Elemental corrections cancel in reactions among compounds: SrO + TiO₂ → SrTiO₃

Statement

Let the computed formation enthalpy hᵢ of each compound i be replaced by

hᵢ′ = hᵢ + cᵢ, with cᵢ = Σₖ nᵢₖδₖ.  (1)

Here nᵢₖ counts the atoms of element k per formula unit, and the shift δₖ per atom is the same in every compound. The enthalpy of an atom-balanced reaction whose participants are all corrected by (1) is then unchanged, whatever the shifts. Fitting them can reduce the errors of formation enthalpies, but not the error of such a reaction enthalpy.

Problem

A model has the computed formation enthalpies hᵢ and target values tᵢ below, per formula unit at one temperature and pressure. All six are assumed, so the results belong to the model. Elements in their reference states have zero formation enthalpy before and after correction.

1. SrO: h₁ = -5.50 eV, t₁ = -6.10 eV
2. TiO₂: h₂ = -9.00 eV, t₂ = -9.80 eV
3. SrTiO₃: h₃ = -15.70 eV, t₃ = -17.40 eV

(a) Prove the statement. Find the enthalpy of SrO + TiO₂ → SrTiO₃ and its error.
(b) Fit the shifts to the targets by least squares, weighting the three formula units equally. Find the root-mean-square (rms) error before and after.
(c) Find the correction to SrO + Ti + O₂ → SrTiO₃, with Ti and O₂ in their reference states.

Solution

(a) Take stoichiometric coefficients νᵢ positive for products and negative for reactants, so that ΔH = Σᵢ νᵢhᵢ. Atom balance means Σᵢ νᵢnᵢₖ = 0 for each element. Inserting (1) and exchanging the sums gives

ΔH′ − ΔH = Σₖ δₖ (Σᵢ νᵢnᵢₖ) = 0.  (2)

Here ν = (−1, −1, 1), and (2) reads

(δ_Sr + δ_Ti + 3δ_O) − (δ_Sr + δ_O) − (δ_Ti + 2δ_O) = 0.

Thus ΔH′ = ΔH = h₃ − h₁ − h₂ = -1.20 eV per formula unit of SrTiO₃, or −116 kJ/mol. The targets give -1.50 eV. The error, computed minus target, is ε = 0.30 eV for any shifts.

(b) The initial errors uᵢ = hᵢ − tᵢ are 0.60, 0.80 and 1.70 eV, with rms value 1.14 eV. By (2), the residuals rᵢ = uᵢ + cᵢ obey Σᵢ νᵢrᵢ = ε. Since Σᵢ νᵢ² = 3, completing the square gives

Σᵢ rᵢ² = ε²/3 + Σᵢ (rᵢ − νᵢε/3)².  (3)

The lower bound ε²/3 requires rᵢ = νᵢε/3, that is,

c₁ = δ_Sr + δ_O = −ε/3 − u₁ = -0.70 eV,
c₂ = δ_Ti + 2δ_O = −ε/3 − u₂ = -0.90 eV,
c₃ = δ_Sr + δ_Ti + 3δ_O = ε/3 − u₃ = -1.60 eV.

Because ε = u₃ − u₁ − u₂, the third equation is the sum of the first two. The bound is therefore reached, with δ_O left free; one solution is δ_O = 0, δ_Sr = c₁, δ_Ti = c₂.

The corrected formation enthalpies are -6.20, -9.90 and -17.30 eV. Their rms error has fallen to |ε|/3 = 0.10 eV, while h₃′ − h₁′ − h₂′ remains -1.20 eV.

(c) Ti and O₂ receive no correction, so the premise of (2) is not met. The reaction enthalpy h₃ − h₁ changes by

c₃ − c₁ = δ_Ti + 2δ_O = -0.90 eV,

from -10.20 eV to -11.10 eV, against a target of -11.30 eV. The change is the sum of the shifts of the atoms that enter the compound from the elements.

The plot below shows the errors when all shifts fitted in (b) are multiplied by a common factor λ, with hᵢ and tᵢ fixed, so that λ = 0 is the uncorrected model and λ = 1 is the fit. Between these two values the rms error of the formation enthalpies falls from 1.14 eV to its minimum of 0.10 eV, and the error of the reaction with Ti and O₂ falls linearly from 1.10 eV to 0.20 eV. The error of SrO + TiO₂ → SrTiO₃ stays at ε = 0.30 eV for every λ, as (2) requires.

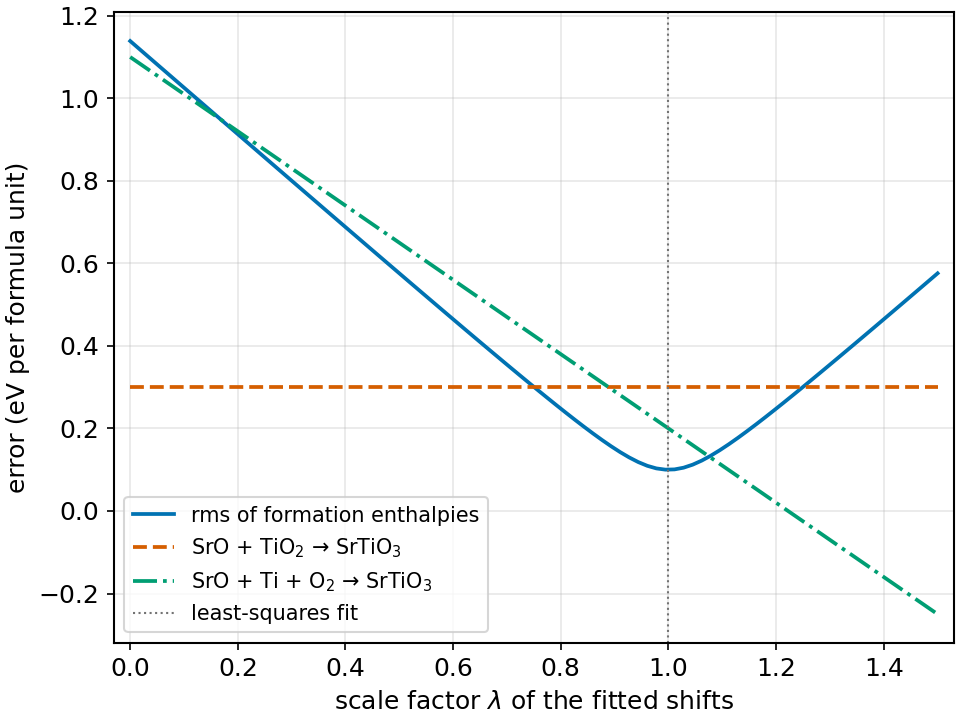

